Inertial Marangoni speed in an electron-beam melt pool

Result

An electron beam keeps the centre of a melt pool of radius R hotter than its rim by ΔT. The liquid has density ρ, dynamic viscosity μ and a surface tension γ of slope γ_T = dγ/dT < 0. The surface tension at the rim therefore exceeds that at the centre by S = |γ_T| ΔT, and the surface is pulled outward. When the motion is confined to a thin viscous layer beneath the surface, the speed and thickness of the layer have the scales

U = (|γ_T| ΔT)^(2/3)/(ρμR)^(1/3),   δ = √(μR/(ρU)) = (μ²R²/(ρS))^(1/3).   (1)

The layer is thin compared with R when the number Γ = ρSR/μ² is large, since δ/R = Γ^(−1/3). If the surface temperature falls parabolically from centre to rim, the surface speed at radius r is

u_s(r) = C U r/R,   C = 1.427.   (2)

Premises and conventions

The depth z is measured downward from the surface. The radial velocity u is positive outward and the axial velocity v is positive downward. The pressure p is counted from its hydrostatic value, and ν = μ/ρ.

(a) The flow is steady, laminar, axisymmetric and free of swirl. The liquid is Newtonian, and ρ, μ and γ_T are constants, so there is no buoyancy.

(b) The surface is flat and no mass crosses it. The vapour above it exerts a uniform pressure and no shear.

(c) The beam is represented by the surface temperature that it maintains, T(r) = T(R) + ΔT θ(r/R). The shape θ is prescribed and falls from θ(0) = 1 to θ(1) = 0.

(d) Both R and the pool depth H are much larger than δ, and the liquid beneath the layer has no radial motion. The pool is treated as the part r ≤ R of a deep, laterally unbounded liquid, so that floor and wall exert no force on the layer.

Under (a) the continuity and Navier–Stokes equations read

(1/r) ∂(ru)/∂r + ∂v/∂z = 0,   (3)

u ∂u/∂r + v ∂u/∂z = −(1/ρ) ∂p/∂r + ν ∂²u/∂z² + ν ∂/∂r[(1/r) ∂(ru)/∂r],   (4)

u ∂v/∂r + v ∂v/∂z = −(1/ρ) ∂p/∂z + ν ∂²v/∂z² + (ν/r) ∂/∂r(r ∂v/∂r).   (5)

A prime denotes the derivative of a function with respect to its own argument.

Problem 1. The thermal stress

Show that the surface drives the liquid with an outward stress τ = −(S/R) θ′, whose average along the radius is S/R, and that

μ ∂u/∂z = −τ at z = 0.   (6)

Solution. Take a surface element between r and r + dr that spans an angle dφ. The tensions on its two arcs give the net outward force [d(γr)/dr] dr dφ. The tensions on its two straight edges give the inward force γ dr dφ. The difference is (dγ/dr) r dr dφ, so the force per unit area is

τ = dγ/dr = γ_T dT/dr = −(S/R) θ′.

This is positive where the temperature falls outward. Its integral from 0 to R is S[θ(0) − θ(1)] = S, so its average along the radius is S/R.

The liquid below acts on the element with the radial stress μ(∂u/∂z + ∂v/∂r). The second term is zero because v = 0 all along the surface. The element has no mass, so the two forces on it sum to zero, which is (6).

Problem 2. The two balances

Balance inertia against viscous friction within the layer, and thermal stress against shear at its surface. Show that (1) follows, together with

δ/R = Γ^(−1/3),   Re = ρUR/μ = Γ^(2/3),   U = (S/μ) Γ^(−1/3),   ρU²δ = S.   (7)

Solution. Let u change by U over the radial distance R and over the depth δ. By (3), v is of order Uδ/R. Both inertial terms in (4) are then of order U²/R, and the friction term ν ∂²u/∂z² is of order νU/δ². Define the scales by equating these, and by equating the shear μU/δ to the average stress of Problem 1:

U²/R = νU/δ²,   μU/δ = S/R.   (8)

The first relation gives δ = √(μR/(ρU)). Inserting it in the second gives

U^(3/2) √(ρμ/R) = S/R,   that is,   U³ = S²/(ρμR).

This is the speed in (1). The second relation then gives δ = μUR/S = (μ²R²/(ρS))^(1/3), and hence δ/R = Γ^(−1/3).

The first relation of (8) also reads Re = (R/δ)², so the Reynolds number is Γ^(2/3). The second reads U = (S/μ)(δ/R). Thus U is smaller, by the factor Γ^(−1/3), than the speed S/μ that would result if the shear were spread over a depth R. Finally, the first relation gives ρU²δ = μUR/δ, and the second makes this equal to S.

Problem 3. The scaling holds for any shape θ

Show that in the limit Γ → ∞ the flow, measured in the units U and δ, obeys equations that contain no parameter besides the shape θ.

Solution. Put ε = δ/R and

r = Rξ,   z = δη,   u = Uũ,   v = εUṽ,   p = ρU²p̃.

In (5) the pressure term is of order U²/(εR), while the inertial and viscous terms are of order εU²/R or smaller. Hence ∂p̃/∂η is of order ε², and as ε → 0 the pressure is constant across the layer. Beneath the layer u = 0 by (d), so (4) gives ∂p/∂r = 0 there. The radial pressure gradient therefore vanishes within the layer too.

In (4) the last term carries a factor ε² relative to the other friction term and drops out in the same limit. With (8), equations (3), (4) and (6) become

(1/ξ) ∂(ξũ)/∂ξ + ∂ṽ/∂η = 0,

ũ ∂ũ/∂ξ + ṽ ∂ũ/∂η = ∂²ũ/∂η²,

with ṽ = 0 and ∂ũ/∂η = θ′(ξ) at η = 0, and ũ → 0 as η → ∞.

None of ρ, μ, S and R remains. The surface speed is U ũ(ξ, 0), that is, U times a pure number set by the shape θ and the position ξ.

Problem 4. The parabolic temperature profile

Take θ = 1 − ξ², for which τ = 2Sr/R². Show that

u = U (r/R) f′(η),   v = −2U (δ/R) f(η)   (9)

solves the full equations (3) to (6) if

f‴ + 2ff″ − f′² = 0,   f(0) = 0,   f″(0) = −2,   f′(∞) = 0.   (10)

Solution. The two terms of (3) are 2Uf′/R and −2Uf′/R, so continuity holds.

Since v does not depend on r, equation (5) is satisfied by p = constant + μ ∂v/∂z − ρv²/2, which does not depend on r either. The normal stress is then uniform along the surface, in agreement with the flat surface of premise (b).

In (4) the pressure term is zero, and so is the last term, because u is proportional to r. The inertial terms add up to (U²r/R²)(f′² − 2ff″). The remaining friction term is νUr f‴/(Rδ²), which equals (U²r/R²) f‴ by (8). Equating the two gives the differential equation in (10).

The condition v = 0 at the surface gives f(0) = 0. Equation (6) becomes (μU/δ)(r/R) f″(0) = −2Sr/R², and with μU/δ = S/R this is f″(0) = −2. Premise (d) gives f′(∞) = 0. At the surface, (9) has the form (2) with C = f′(0).

Problem 5. The coefficient C

Find the solution of (10) in which the speed falls monotonically with depth, and show that C = 1.427.

Solution. Use the scaled speed q = f′ as the independent variable and the scaled shear s(q) = −f″ as the unknown. Then dq/dη = −s, so that f‴ = ss′ and df/dq = −q/s. Equation (10) becomes

2f = s′ − q²/s.   (11)

Differentiating with respect to q gives −2q/s = s″ − 2q/s + q²s′/s², or

s²s″ + q²s′ = 0.

Far below the surface q and s both tend to zero. Write s ≈ kq there, with a constant k > 0; then (11) gives f(∞) = k/2. The substitution q = k²x, s = k³g(x) removes k:

(g/x)² g″ + g′ = 0,   g(0) = 0,   g′(0) = 1.

Insert g = x + a₂x² + a₃x³ + … and collect powers of x. With the earlier coefficients inserted at each stage, the orders x⁰ to x⁴ give

2a₂ + 1 = 0,   6a₃ = 0,   12a₄ − 1/4 = 0,   20a₅ − 5/24 = 0,   30a₆ − 3/32 = 0.

Hence

g = x − x²/2 + x⁴/48 + x⁵/96 + x⁶/320 + …   (12)

The surface is where f = 0. By (11) it lies at the first positive root x₀ of gg′ = x². The stress condition s = 2 at that point fixes k, and C is the value of q there:

k = [2/g(x₀)]^(1/3),   C = k²x₀.   (13)

If (12) is cut off after the square term, the root condition is x² − 5x + 2 = 0, so x₀ = (5 − √17)/2. Keeping more terms and finding the root numerically gives the following values.

Degree 2:   x₀ = 0.43845,   g(x₀) = 0.34233,   C = 1.4222
Degree 4:   x₀ = 0.44166,   g(x₀) = 0.34492,   C = 1.4255
Degree 5:   x₀ = 0.44254,   g(x₀) = 0.34560,   C = 1.4265
Degree 6:   x₀ = 0.44268,   g(x₀) = 0.34570,   C = 1.4266

The last two values of C differ by less than one part in a thousand. The polynomial of degree 6 is used from here on. It gives C = 1.427 and k = 1.795.

Problem 6. Momentum, volume flow and depth of the layer

For the parabolic profile, show that the whole pull of the surface is carried off as radial momentum. Show also that the volume flow through the cylinder r = R is

Q = πkRUδ,   (14)

and that the speed falls to one hundredth of its surface value at the depth z₁ = 2.70 δ.

Solution. Integrate the differential equation (10) over η from 0 to ∞. The term f‴ gives −f″(0) = 2. By parts, the term 2ff″ gives −2∫f′² dη, since ff′ vanishes at both ends. Therefore 2 − 3∫f′² dη = 0, or

∫f′² dη = 2/3.

The flux of radial momentum at r = R, summed round the circle, is

2πRρ ∫u² dz = 2πR ρU²δ · (2/3) = (4π/3) SR,

where the last step uses (7). The radial pull on the surface, summed over the disc, is the integral of 2πrτ from 0 to R, which is also (4π/3) SR. The two are equal. This is the sense in which the speed is inertial: viscosity passes the pull down into the layer, and the pull is spent on accelerating the liquid that enters from below.

The same integral checks the series. Since dη = −dq/s, it equals k³ times the integral of x²/g from 0 to x₀. The polynomial of degree 6 gives 0.6667, in agreement with 2/3.

The volume flow is Q = 2πR ∫u dz = 2πRUδ f(∞), and f(∞) = k/2 gives (14). By (9), the liquid beneath the layer rises at the uniform speed kUδ/R. Multiplied by the area πR², this supplies the same flow Q.

The depth follows from dη = −dx/(kg):

z₁/δ = (1/k) ∫dx/g, taken from x₀/100 to x₀.

Numerical integration gives z₁/δ = 2.70.

Compared with the exponential C e^(−kη), which starts from the same surface value C = 1.427, the scaled speed f′ = uR/(Ur) falls more slowly at first, as the plot against the depth η shows. Its decay rate s/q is 2/C = 1.40 at the surface and approaches k = 1.795 only further down. The curve is the same at every radius, and at the marked depth z₁ it has fallen to one hundredth of its surface value.

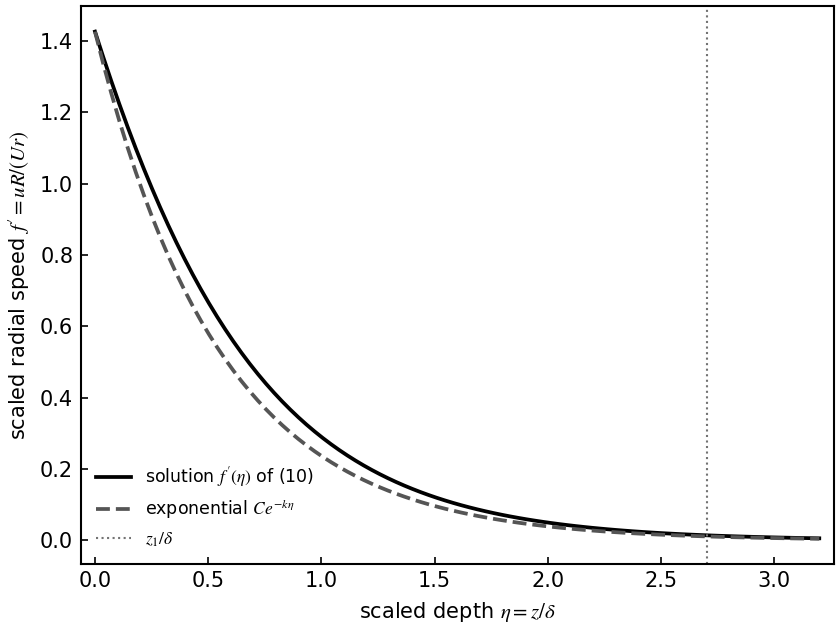

Problem 7. An aluminium pool

An aluminium pool in an electron-beam source has the radius R = 15 mm and a contrast ΔT = 200 K between centre and rim. Represent the melt by a model liquid with the assumed round values ρ = 2400 kg/m³, μ = 0.001 Pa s and γ_T = −0.0002 N/(m K), in a cylindrical pool of assumed depth H = 10 mm. Find U and δ, and check that the layer is thin. For a parabolic temperature profile, find the surface speed and the volume flow.

Solution. All the values below belong to this model liquid under premises (a) to (d). The difference in surface tension and the governing number are

S = |γ_T| ΔT = 0.0400 N/m,   Γ = ρSR/μ² = 1.44 × 10⁶.

Equation (1) gives

U = 0.354 m/s,   δ = 0.133 mm.

By (7) the Reynolds number is 1.28 × 10⁴, and U lies below the viscous scale S/μ = 40 m/s by the factor Γ^(1/3) = 113.

The ratio δ/R = 0.00886 is less than one hundredth. For the parabolic profile the speed has fallen to one hundredth of its surface value at z₁ = 0.359 mm, which is less than a twentieth of H. The layer is thus thin compared with both radius and depth, as premise (d) requires.

By (14) the layer carries Q = 3.98 cm³/s, fed by liquid that rises at 5.63 mm/s. It moves a volume equal to that of the pool, πR²H, in 1.78 s.

The dependence on the assumed values follows from (1). Doubling |γ_T| multiplies every radial speed by 2^(2/3) = 1.59 at given ξ and η, and doubling μ or ρ multiplies it by 2^(−1/3) = 0.794.

With the values as assumed, the inertial Marangoni speed of the model pool is U = 0.354 m/s. By (2) its surface moves outward at a speed that grows linearly with radius, from zero at the centre through 0.253 m/s at r = R/2 to CU = 0.505 m/s at r = R.